# Temperature of minimum etch rate for parallel precursor and activated channels

## Statement

Let a gas at constant incident flux etch a surface spontaneously through two parallel channels, a weakly bound precursor channel with rate $R_1$ and an activated channel with rate $R_2$:

$$R(T)=R_1+R_2,\qquad R_1=A\,e^{E_1/kT},\qquad R_2=B\,e^{-E_2/kT}. \tag{1}$$

Here $R$ is the number of substrate atoms removed per unit area and time, $T$ is the absolute temperature of the surface, and $k$ is Boltzmann's constant. The constants $A$, $B$, $E_1$ and $E_2$ are positive and independent of $T$. Energies are taken per molecule, and the signs of the exponents are written explicitly. Define

$$\beta=\frac{1}{kT},\qquad W=E_1+E_2,\qquad L=\ln\frac{BE_2}{AE_1}. \tag{2}$$

**Existence and position.** The rate has a minimum at a finite positive temperature if and only if $BE_2>AE_1$. There is then one minimum and no other stationary point, and it lies at

$$T_{\min}=\frac{E_1+E_2}{k\,\ln\left[BE_2/(AE_1)\right]}. \tag{3}$$

If $BE_2\le AE_1$, the rate decreases with increasing temperature for all $T>0$.

**Division between the channels.** At the minimum, the precursor rate and the activated rate are in the ratio

$$\frac{R_1(T_{\min})}{R_2(T_{\min})}=\frac{E_2}{E_1}. \tag{4}$$

**Depth.** The minimum rate is

$$R_{\min}=W\left(\frac{A}{E_2}\right)^{E_2/W}\left(\frac{B}{E_1}\right)^{E_1/W}. \tag{5}$$

**Shape.** With $\beta_m=1/(kT_{\min})$ and $\delta=\beta-\beta_m$, the rate relative to its minimum is fixed by the two energies:

$$\frac{R}{R_{\min}}=\frac{E_2\,e^{E_1\delta}+E_1\,e^{-E_2\delta}}{W}. \tag{6}$$

These four statements are properties of the function (1). They describe an etched surface over the temperatures at which the following premises hold. Under these premises $E_1$ is the desorption barrier of the precursor minus its reaction barrier.

## Premises

1. **Supply.** Etchant molecules strike the surface with a flux $\Gamma$ that does not depend on the surface temperature. No ions, electrons or photons drive the reaction.

2. **Trapping.** A fraction $s$ of the incident molecules, with $0<s<1$, is trapped in a precursor state. The areal density $n$ of precursors is small compared with the density $N_s$ of surface sites, and the precursors are taken neither to interact nor to block either channel.

3. **Fate of a precursor.** A precursor desorbs or reacts by first-order processes with rate constants $k_d=\nu_d\,e^{-E_d/kT}$ and $k_r=\nu_r\,e^{-E_r/kT}$. Both barriers are measured from the bottom of the precursor well, and $E_d>E_r\ge 0$.

4. **Activated channel.** A molecule that is not trapped reacts with probability $p_0\,e^{-E_2/kT}$, where $0<p_0\le 1$ and $E_2>0$. Otherwise it returns to the gas.

5. **Steady removal.** The surface is in a steady state, in which $m$ reacted molecules remove one substrate atom, whichever channel they took. The quantities $s$, $p_0$, $m$, $\nu_d$, $\nu_r$ and the three barriers are independent of temperature.

6. **Weak binding.** A precursor desorbs much more often than it reacts. The branching ratio $x=k_r/k_d$ is small compared with unity, and the precursor rate is kept to first order in $x$.

Steps 1 to 5 below use all six premises. Step 6 removes the last one and bounds the resulting displacement of the minimum.

## Proof

### Step 1. The rate law

By premises 1 to 3, trapping adds precursors at the rate $s\Gamma$, while desorption and reaction remove them in proportion to their density:

$$\frac{dn}{dt}=s\Gamma-(k_d+k_r)\,n.$$

Any departure from the constant solution of this linear equation decays as $e^{-(k_d+k_r)t}$. The steady state of premise 5 is therefore

$$n=\frac{s\Gamma}{k_d+k_r}. \tag{7}$$

The number of precursors that react per unit area and time is $k_rn$. Division by $m$ converts it into removed substrate atoms. With a tilde marking quantities obtained without premise 6, the precursor channel has the rate

$$\tilde R_1=\frac{s\Gamma}{m}\,\frac{k_r}{k_d+k_r}=\frac{s\Gamma}{m}\,\frac{x}{1+x},\qquad x=\frac{\nu_r}{\nu_d}\,e^{(E_d-E_r)/kT}. \tag{8}$$

To first order in $x$, the factor $x/(1+x)$ equals $x$, and (8) becomes the term $R_1$ of (1) with

$$A=\frac{s\Gamma}{m}\,\frac{\nu_r}{\nu_d},\qquad E_1=E_d-E_r. \tag{9}$$

The inequality $E_d>E_r$ makes $E_1$ positive. For $E_r>0$, heating raises the reaction rate constant $k_r$, but it lowers the precursor density $n\approx s\Gamma/k_d$ by a larger factor, so their product falls. Comparison of (8) with (9) gives $\tilde R_1=R_1/(1+x)$: the first-order rate exceeds the unexpanded one by the fraction $x$.

The flux of untrapped molecules is $(1-s)\Gamma$. Multiplication by the probability of premise 4 and division by $m$ give the term $R_2$ of (1) with

$$B=\frac{(1-s)\,p_0\,\Gamma}{m}. \tag{10}$$

A molecule is either trapped or not trapped, so no reaction is counted twice and the two rates add. This establishes (1).

### Step 2. Existence, uniqueness and position of the minimum

In terms of $\beta$, the channel rates are $R_1=Ae^{\beta E_1}$ and $R_2=Be^{-\beta E_2}$, and hence

$$\frac{dR}{d\beta}=E_1R_1-E_2R_2. \tag{11}$$

Since $d\beta/dT=-1/(kT^2)$, the chain rule gives

$$\frac{dR}{dT}=\frac{E_2R_2-E_1R_1}{kT^2}.$$

The ratio of the two terms in the numerator follows from the definitions (2):

$$\frac{E_2R_2}{E_1R_1}=\frac{BE_2}{AE_1}\,e^{-\beta(E_1+E_2)}=e^{L-\beta W}. \tag{12}$$

Taking $E_1R_1$ out as a factor then yields

$$\frac{dR}{dT}=\frac{E_1R_1}{kT^2}\left(e^{L-\beta W}-1\right). \tag{13}$$

The factor in front of the bracket is positive, so $dR/dT$ has the sign of $L-W/(kT)$. As $T$ runs from zero to infinity, this expression increases strictly from $-\infty$ and approaches $L$ from below. There are two cases.

If $BE_2\le AE_1$, then $L\le 0$ and the expression is negative at every finite temperature. The rate decreases toward its limit $A+B$ without attaining it, and there is no minimum.

If $BE_2>AE_1$, then $L>0$ and the expression passes through zero once, at

$$\beta_m=\frac{L}{W}. \tag{14}$$

The derivative is negative at all lower temperatures and positive at all higher ones. The point is therefore the single stationary point and the global minimum of $R$. Substitution of $\beta_m=1/(kT_{\min})$ in (14) gives (3).

Two consequences follow. First, (9) and (10) turn the argument of the logarithm into

$$\frac{BE_2}{AE_1}=\frac{(1-s)\,p_0\,\nu_d}{s\,\nu_r}\,\frac{E_2}{E_d-E_r},$$

from which $\Gamma$ and $m$ have cancelled. A change of flux within the premises rescales the whole curve and leaves $T_{\min}$ where it is. Second, by (14), the minimum lies inside a given interval $T_a<T<T_b$ if and only if

$$\frac{W}{kT_b}<L<\frac{W}{kT_a}. \tag{15}$$

### Step 3. Division of the rate between the channels

At $\beta=\beta_m$ the right side of (12) equals unity, so $E_1R_1=E_2R_2$. This is (4). The shares of the two channels in the total are then

$$\frac{R_1}{R}=\frac{E_2}{W},\qquad \frac{R_2}{R}=\frac{E_1}{W}\qquad\text{at }T=T_{\min}. \tag{16}$$

The channel with the smaller characteristic energy carries the larger share. Its fractional change per kelvin is smaller, so it needs the larger rate for the two slopes to cancel.

The temperature $T_\times$ at which the two rates are equal follows from $Ae^{\beta E_1}=Be^{-\beta E_2}$. It is finite and positive if $B>A$, and is then

$$T_\times=\frac{W}{k\ln(B/A)}. \tag{17}$$

When both temperatures exist, subtraction of the reciprocal of (17) from that of (3) gives

$$\frac{1}{kT_{\min}}-\frac{1}{kT_\times}=\frac{1}{W}\ln\frac{E_2}{E_1}.$$

The minimum thus lies below the crossing temperature for $E_2>E_1$, above it for $E_2<E_1$, and at it for $E_2=E_1$.

### Step 4. Depth of the minimum

By (16), $R_{\min}=(W/E_2)\,R_1(T_{\min})$. Inserting (14) into $R_1$ gives

$$R_{\min}=\frac{W}{E_2}\,A\,e^{E_1L/W}=W\,\frac{A}{E_2}\left(\frac{E_2}{A}\,\frac{B}{E_1}\right)^{E_1/W}.$$

The factor $A/E_2$ appears with the total exponent $1-E_1/W=E_2/W$, and (5) follows. The two exponents in (5) add to unity. Because $A$ and $B$ are both proportional to $\Gamma$, so is $R_{\min}$.

### Step 5. Shape of the curve

Moving from $\beta_m$ to $\beta_m+\delta$ multiplies $R_1$ by $e^{E_1\delta}$ and $R_2$ by $e^{-E_2\delta}$. Their values at $\beta_m$ are $R_{\min}E_2/W$ and $R_{\min}E_1/W$ by (16). Adding the two products proves (6).

In the Taylor expansion of (6), the linear terms cancel. The quadratic terms contain $E_2E_1^2+E_1E_2^2=E_1E_2W$, and the cubic terms contain $E_2E_1^3-E_1E_2^3=E_1E_2(E_1-E_2)W$. Therefore

$$\frac{R}{R_{\min}}=1+\frac{E_1E_2}{2}\,\delta^2+\frac{E_1E_2(E_1-E_2)}{6}\,\delta^3+O(\delta^4). \tag{18}$$

To first order in the temperature difference, $\delta=-(T-T_{\min})/(kT_{\min}^2)$. The curvature at the minimum is consequently

$$\left.\frac{d^2R}{dT^2}\right|_{T_{\min}}=\frac{E_1E_2}{k^2T_{\min}^4}\,R_{\min}.$$

Setting the quadratic term of (18) equal to a small fraction $\varepsilon$ shows that, to leading order in $\varepsilon$, the rate stays below $(1+\varepsilon)R_{\min}$ in the interval $T_{\min}\pm\Delta T$, where

$$\Delta T=kT_{\min}^2\sqrt{\frac{2\varepsilon}{E_1E_2}}. \tag{19}$$

Define the apparent activation energy as $E_{\mathrm{app}}=-d\ln R/d\beta$, and let $f=R_2/R$ be the share of the activated channel. Equation (11) gives

$$E_{\mathrm{app}}=fE_2-(1-f)E_1=fW-E_1,\qquad f=\frac{1}{1+(A/B)\,e^{\beta W}}. \tag{20}$$

Differentiation of $f$ gives $df/d\beta=-Wf(1-f)$, and so

$$\frac{d^2\ln R}{d\beta^2}=W^2f(1-f)>0.$$

The logarithm of the rate is thus a strictly convex function of $1/T$. The apparent activation energy increases with temperature and changes sign at $T_{\min}$, where $f=E_1/W$. Since $0<f<1$, it obeys $-E_1<E_{\mathrm{app}}<E_2$. A local slope taken on either branch therefore underestimates the magnitude of that branch's energy.

### Step 6. Finite branching ratio

Now drop premise 6, and suppose that $L>0$ and $E_2>E_1$. The total rate is $\tilde R=R_1/(1+x)+R_2$. Both $R_1$ and $x$ are proportional to $e^{\beta E_1}$, so the quotient rule and (12) give

$$\frac{d\tilde R}{d\beta}=\frac{E_1R_1}{(1+x)^2}-E_2R_2=E_2R_2\left(e^{g(\beta)}-1\right),$$

$$g(\beta)=\beta W-L-2\ln(1+x). \tag{21}$$

The slope of $g$ is $g'=W-2E_1x/(1+x)$. Because $x/(1+x)$ lies between zero and unity,

$$0<E_2-E_1<g'<W.$$

The function $g$ is negative at $\beta=0$ and increases without bound, so it has one zero, $\tilde\beta_m=1/(k\tilde T_{\min})$. There $d\tilde R/d\beta$ changes from negative to positive, and the rate again has a single minimum.

Let $x_m$ be the branching ratio at $\beta_m$. Equations (14) and (21) give $g(\beta_m)=-2\ln(1+x_m)$. By the mean value theorem, $\tilde\beta_m-\beta_m=2\ln(1+x_m)/g'(\xi)$ for some $\xi$ between the two points. The limits on $g'$ then imply

$$\frac{2\ln(1+x_m)}{W}<\tilde\beta_m-\beta_m<\frac{2\ln(1+x_m)}{E_2-E_1}. \tag{22}$$

A finite branching ratio therefore moves the minimum to a lower temperature. For small $x_m$, the slope is $g'(\xi)=W+O(x_m)$, and the displacement in $\beta$ is $2x_m/W$ to first order. Division by $\beta_m=L/W$ gives, to the same order,

$$\frac{\tilde T_{\min}-T_{\min}}{T_{\min}}=-\frac{2x_m}{L}. \tag{23}$$

The stationarity condition $E_1R_1/(1+x)^2=E_2R_2$ also shows that the ratio (4) is replaced by $\tilde R_1/R_2=(1+x)E_2/E_1$, with $x$ evaluated at $\tilde T_{\min}$.

## Numerical illustration: XeF₂ on Si(100)

Consider a model of XeF₂ process gas etching Si(100) between $T_a$ = 200 K and $T_b$ = 700 K, at a flux $\Gamma$ = 1.0 × 10¹⁷ cm⁻² s⁻¹. The overall reaction is taken to be

$$\mathrm{Si}+2\,\mathrm{XeF_2}\rightarrow\mathrm{SiF_4}+2\,\mathrm{Xe},$$

so that $m=2$. All parameters in the following table are assumed, and the results belong to this model and are not measured properties of silicon.

| Assumed parameter | Value |
|---|---|
| Trapping fraction $s$ | 0.4 |
| Desorption barrier $E_d$ | 0.30 eV |
| Precursor reaction barrier $E_r$ | 0.20 eV |
| Desorption prefactor $\nu_d$ | 1.0 × 10¹³ s⁻¹ |
| Reaction prefactor $\nu_r$ | 1.0 × 10⁹ s⁻¹ |
| Probability prefactor $p_0$ | 0.5 |
| Barrier of the activated channel $E_2$ | 0.25 eV |
| Site density $N_s$ | 1.0 × 10¹⁵ cm⁻² |

**Constants of the rate law.** Equations (9) and (10) give $E_1$ = 0.10 eV, $A$ = 2.0 × 10¹² cm⁻² s⁻¹ and $B$ = 1.5 × 10¹⁶ cm⁻² s⁻¹. Then $W$ = 0.35 eV and $BE_2/(AE_1)$ = 18750, which exceeds unity, so a minimum exists. The logarithm $L$ = 9.84 lies between the limits 5.80 and 20.3 of (15), which places the minimum inside the interval.

**The minimum.** Equation (3) gives

$T_{\min}$ = **413 K**.

By (5), the rate there is $R_{\min}$ = 4.66 × 10¹³ silicon atoms per cm² and second. The corresponding reaction probability per incident molecule is $mR_{\min}/\Gamma$ = 9.31 × 10⁻⁴. The precursor and activated rates stand in the ratio $E_2/E_1$ = 2.5, so the precursor channel carries 71.4 percent of the total. The two rates become equal at the higher temperature $T_\times$ = 455 K.

The falling precursor rate and the rising activated rate add to a total with a broad minimum, as the figure shows for the rates of (1), divided by $R_{\min}$, between 300 K and 550 K at the flux and assumed parameters above. The total touches the horizontal line at 413 K, where the slopes of the two channels cancel. The channel curves cross only at 455 K, where the total is already rising.

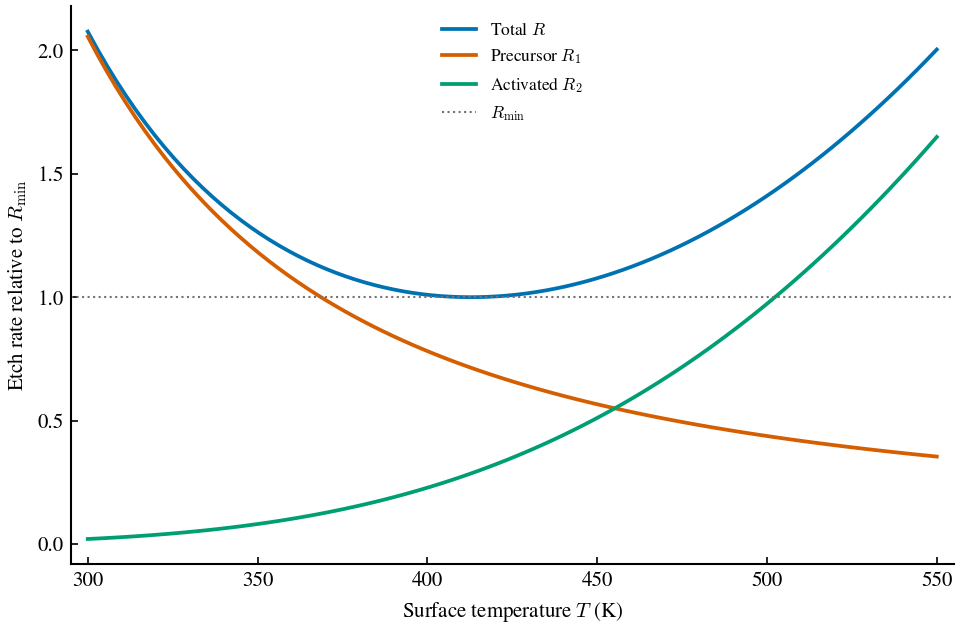

**The curve.** Equations (1) and (20) give the following values, with rates in silicon atoms per cm² and second.

| $T$ (K) | $R_1$ | $R_2$ | $R/R_{\min}$ | $E_{\mathrm{app}}$ (meV) |
|---|---|---|---|---|
| 200 | 6.62 × 10¹⁴ | 7.52 × 10⁹ | 14.2 | -100.0 |
| 300 | 9.57 × 10¹³ | 9.47 × 10¹¹ | 2.08 | -96.6 |
| 413 | 3.33 × 10¹³ | 1.33 × 10¹³ | 1 | 0 |
| 550 | 1.65 × 10¹³ | 7.68 × 10¹³ | 2.00 | 188.1 |
| 700 | 1.05 × 10¹³ | 2.38 × 10¹⁴ | 5.33 | 235.2 |

For $\varepsilon$ = 5 percent, (19) gives a half-width $\Delta T$ = 29 K. Solving (6) without expansion for the same excess gives the limits 384 K and 443 K.

**Check of the premises.** By (7) and (8), both $n$ and $x$ decrease with increasing temperature, so they are largest at $T_a$. There the coverage is $n/N_s$ = 1.4 × 10⁻⁴ and the branching ratio is $x$ = 0.033. Both are small compared with unity, as premises 2 and 6 require. At the minimum the branching ratio is $x_m$ = 0.00166, and (23) predicts that removing premise 6 lowers the temperature of the minimum by 0.14 K. The zero of (21), found numerically, lies 0.14 K below $T_{\min}$.